\section*{Office hours: electrons in a millimetre-wave field}

\subsection*{A wrong attempt}

\textbf{Lecturer:} The attempt that follows is wrong: its final distribution is not a steady state of its own model. State the model first.

\textbf{Student:} The setting is n-type silicon at 10 K in a homogeneous internal field $E_1\cos\omega t$, with frequency $\omega/2\pi$ equal to 94 GHz and amplitude $E_1$ equal to 150 V/cm. I replace the conduction band by one isotropic parabolic band with an assumed mass $m$ of 0.3 free-electron masses. The electrons are nondegenerate and scatter from acoustic phonons, with an assumed sound speed $u$ of 5000 m/s and an assumed, energy-independent mean free path $l$ of 1000 nm. Other scattering and electron--electron collisions are left out.

I write $e>0$ for the elementary charge, $k$ for Boltzmann's constant, $T$ for the lattice temperature, $\varepsilon=mv^2/2$ for the energy, $x=\varepsilon/kT$, and $\tau=l/v$ for the momentum relaxation time. The polar axis points against the field, so the force along it is $+eE_1\cos\omega t$. I keep two terms, $f=f_0+f_1\cos\theta$. Dropping the higher terms is justified for $f_1$ small against $f_0$. I adopt the truncated equations as part of the model, whatever the size of $f_1$.

\textbf{Lecturer:} Why may $f_0$ be static while the field oscillates?

\textbf{Student:} I take $\omega\tau_E\gg1$, where $\tau_E=\tau kT/(2mu^2)$ is the energy relaxation time. At $\varepsilon=kT$ the model gives $\omega\tau_E$ equal to 188. The anisotropic part then obeys
\begin{equation}
\frac{\partial f_1}{\partial t}+\frac{f_1}{\tau}=-\frac{eE_1}{m}\cos\omega t\,\frac{df_0}{dv},
\end{equation}
and its periodic solution is
\begin{equation}
f_1=-\frac{eE_1\tau}{m}\,\frac{\cos\omega t+\omega\tau\sin\omega t}{1+\omega^2\tau^2}\,\frac{df_0}{dv}.
\label{aniso}
\end{equation}
The angular average of the field term in the Boltzmann equation is
\begin{equation}
\frac{eE_1\cos\omega t}{3mv^2}\,\frac{\partial}{\partial v}\left(v^2f_1\right).
\end{equation}
Averaging over a period leaves half of the cosine part of $f_1$. With $d/dv=mv\,d/d\varepsilon$, the field acts as diffusion in energy:
\begin{equation}
\left(\frac{\partial f_0}{\partial t}\right)_{\mathrm{field}}
=\frac1v\frac{d}{d\varepsilon}\left(vD_F\frac{df_0}{d\varepsilon}\right),
\qquad
D_F=\frac{e^2E_1^2v^2\tau}{6(1+\omega^2\tau^2)} .
\label{field}
\end{equation}

\textbf{Lecturer:} And the phonons?

\textbf{Student:} I take phonon quanta small against both $\varepsilon$ and $kT$. Deformation-potential scattering with occupation $kT/(\hbar uq)$, where $q$ is the phonon wave number, is then isotropic. A deflection by $\theta'$ transfers the momentum $2mv\sin(\theta'/2)$, whose mean square is $2m^2v^2$. The energy changes by $\pm u$ times this momentum, so half the mean square energy change per collision time is
\begin{equation}
D_P=\frac{m^2u^2v^2}{\tau}.
\end{equation}
Detailed balance requires zero flux for a Maxwellian at $T$, which fixes the friction term:
\begin{equation}
\left(\frac{\partial f_0}{\partial t}\right)_{\mathrm{ph}}
=\frac1v\frac{d}{d\varepsilon}\left[vD_P\left(\frac{df_0}{d\varepsilon}+\frac{f_0}{kT}\right)\right].
\label{phonon}
\end{equation}

\textbf{Lecturer:} Are the quanta small at this temperature?

\textbf{Student:} The largest quantum is $2muv$. At $\varepsilon=kT$ it equals $2\sqrt{2mu^2/kT}$ in units of $kT$, which is 0.63 here. That is not small. I therefore adopt (\ref{phonon}) as the model's collision operator, and the numbers belong to this model, not to silicon.

In the steady state the total energy flux is constant, and it vanishes at $\varepsilon=0$. Hence
\begin{equation}
\frac{d\ln f_0}{dx}=-\frac{1}{1+R(x)},\qquad
R=\frac{D_F}{D_P}=\frac{p}{x}\,\frac{1}{1+\omega^2\tau^2},\qquad
p=\frac{e^2E_1^2l^2}{12mu^2kT}.
\label{slope}
\end{equation}
For a thermal electron, $\varepsilon=kT$, I have
\begin{equation}
\omega^2\tau^2=x_\omega,\qquad x_\omega=\frac{m\omega^2l^2}{2kT}.
\end{equation}
So I set $q_0=p/(1+x_\omega)$, substitute $x'=q_0s$, and take the constant outside the energy integral:
\begin{equation}
\ln\frac{f_0(x)}{f_0(0)}=-\int_0^x\frac{x'\,dx'}{x'+q_0}
=-q_0\int_0^{x/q_0}\frac{s\,ds}{1+s}.
\label{fault}
\end{equation}
The integral gives my answer,
\begin{equation}
f_0^{\mathrm{wrong}}\propto(x+q_0)^{q_0}\,e^{-x}.
\label{wrong}
\end{equation}

\subsection*{The symptom}

\textbf{Student:} I don't see what could be wrong. For $E_1=0$ it is Maxwellian at $T$, and for $x_\omega=0$ it becomes $(x+p)^pe^{-x}$, which also solves (\ref{slope}).

\textbf{Lecturer:} Both limits remove the frequency term, so neither tests it. Test the energy balance instead. The density of states is proportional to $\sqrt{x}$ and $D_P$ to $x^{3/2}$. Multiply (\ref{field}) and (\ref{phonon}) by the energy and integrate by parts. With one common factor $A$, the absorbed and the lost power are
\begin{equation}
P_{\mathrm{in}}=-A\int_0^\infty x^2R(x)\frac{df_0}{dx}\,dx,\qquad
P_{\mathrm{out}}=A\int_0^\infty x^2\left(f_0+\frac{df_0}{dx}\right)dx .
\label{power}
\end{equation}
A steady state needs $P_{\mathrm{in}}=P_{\mathrm{out}}$. Insert your distribution, and use $R$ with the energy-dependent $\tau$ of the model.

\textbf{Student:} I get $P_{\mathrm{in}}/P_{\mathrm{out}}$ equal to 3.27. My electrons absorb more than three times the power they lose, so they can't be in a steady state.

\subsection*{The faulty line}

\textbf{Lecturer:} Equation (\ref{slope}) is sound. The fault enters with $q_0$ and is carried through (\ref{fault}). There you treat $1+\omega^2\tau^2$ as a number, although $\tau=l/v$ makes it a function of the integration variable:
\begin{equation}
\omega^2\tau^2=\frac{\omega^2l^2m}{2\varepsilon}=\frac{x_\omega}{x}.
\label{tau}
\end{equation}
It equals $x_\omega$ at $x=1$ and differs from it at every other energy when $\omega\neq0$.

\textbf{Student:} Then I chose a poor reference energy. I could evaluate $\tau$ at the mean energy of the heated electrons.

\textbf{Lecturer:} That changes the value of $q_0$ and keeps the form of the slope, $-x/(x+q_0)$. For any positive constant $q_0$ this slope is zero at $x=0$. Put (\ref{tau}) into (\ref{slope}) and look at the same point.

\textbf{Student:} There $R$ tends to $p/x_\omega$, so the slope is $-x_\omega/(x_\omega+p)$. It is not zero for $x_\omega>0$. No choice of constant can reproduce it.

\subsection*{The mended derivation}

\textbf{Lecturer:} Now keep the factor inside the integral.

\textbf{Student:} With (\ref{tau}) the ratio of the two diffusion coefficients is
\begin{equation}
R(x)=\frac{p}{x}\,\frac{1}{1+x_\omega/x}=\frac{p}{x+x_\omega},
\end{equation}
and the slope becomes
\begin{equation}
\frac{d\ln f_0}{dx}=-\frac{x+x_\omega}{x+x_\omega+p}
=-1+\frac{p}{x+x_\omega+p}.
\label{rightslope}
\end{equation}
Integration gives
\begin{equation}
f_0\propto(x+x_\omega+p)^p\,e^{-x}.
\label{margenau}
\end{equation}

\textbf{Lecturer:} This is the Margenau distribution. It satisfies the power balance (\ref{power}), because the energy flux vanishes at each $x$. What happens for $\omega\tau\gg1$?

\textbf{Student:} By (\ref{tau}) that means $x\ll x_\omega$. I hold $p/x_\omega$ fixed and let $x_\omega$ grow. The slope (\ref{rightslope}) tends to the constant $-1/(1+p/x_\omega)$, so $f_0$ is Maxwellian with the electron temperature
\begin{equation}
T_e=T\left(1+\frac{p}{x_\omega}\right)
=T\left(1+\frac{e^2E_1^2}{6m^2u^2\omega^2}\right).
\label{te}
\end{equation}
But I still object to a Maxwellian. Fast electrons collide more often, so they should be heated differently from slow ones.

\textbf{Lecturer:} Their energy diffusion is faster, but the field part $D_F$ and the phonon part $D_P$ grow with energy by the same factor. For $\omega\tau\gg1$,
\begin{equation}
D_F\to\frac{e^2E_1^2v^2}{6\omega^2\tau},\qquad
D_P=\frac{m^2u^2v^2}{\tau}.
\end{equation}
Both carry the factor $v^2/\tau$, and their ratio does not depend on energy. A constant ratio in (\ref{slope}) gives a constant slope, which is a Maxwellian. The mean free path cancels for the same reason.

\textbf{Student:} And my formula in that limit?

\textbf{Lecturer:} Your $q_0$ tends to $p/x_\omega$, and your slope remains $-x/(x+q_0)$. It runs from zero at low energy to $-1$ at high energy. Your distribution is thus flat at the bottom of the band and falls off at the lattice temperature in the far tail. The field should have heated both regions to the same $T_e$.

\subsection*{The size of the error}

\textbf{Student:} How much does it matter at 94 GHz?

\textbf{Lecturer:} First place the model in its range. It has $x_\omega$ equal to 345 and $p$ equal to 510, and a thermal electron has $\omega\tau=\sqrt{x_\omega}$, which is 18.6. Equation (\ref{te}) gives a $T_e$ of 24.8 K. By (\ref{aniso}) and (\ref{rightslope}), the amplitude of $f_1$ during a cycle is
\begin{equation}
\frac{|f_1|_{\max}}{f_0}=\frac{eE_1l}{kT}\,\sqrt{\frac{x}{x+x_\omega}}\;\frac{x+x_\omega}{x+x_\omega+p}.
\end{equation}
This ratio is 0.38 at $x=1$ and 1.7 at $x$ equal to 20, where $f_0+f_1\cos\theta$ becomes negative during part of the cycle. The two-term truncation is therefore not justified at this field, and the numbers belong to the truncated equations, not to the full Boltzmann equation.

Then compute the mean energy with each distribution,
\begin{equation}
\langle\varepsilon\rangle=kT\,
\frac{\int_0^\infty x^{3/2}f_0\,dx}{\int_0^\infty x^{1/2}f_0\,dx}.
\end{equation}

\textbf{Student:} The Margenau distribution (\ref{margenau}) gives 3.17 meV. The Maxwellian value $3kT_e/2$ is 3.20 meV, which differs from it by 1.0\%. My formula (\ref{wrong}) gives 1.98 meV, which is too low by 38\%.

\textbf{Lecturer:} Now compare the tails at $x$ equal to 20, with both distributions normalised to the same electron density, that is, to the same $\int_0^\infty x^{1/2}f_0\,dx$.

\textbf{Student:} There my $f_0$ is too small by a factor of 2000. So one constant in place of $1+\omega^2\tau^2$ spoils the mean energy, and it spoils the tail far more.

My curve starts above the Margenau distribution at $x=0$ but lies far below it in the tail, where it falls almost as steeply as the Maxwellian at the lattice temperature. All three distributions are plotted against $x$ at the same electron density, the two heated ones for $x_\omega$ equal to 345 and $p$ equal to 510.

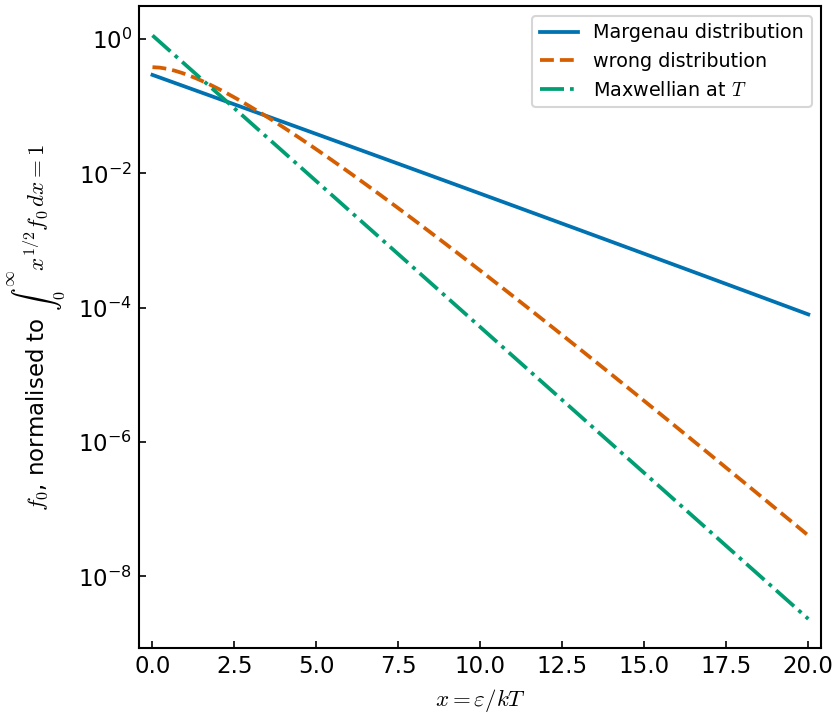

\textbf{Lecturer:} The cure is the order of operations: insert $\tau(\varepsilon)$ first, and integrate over energy afterwards.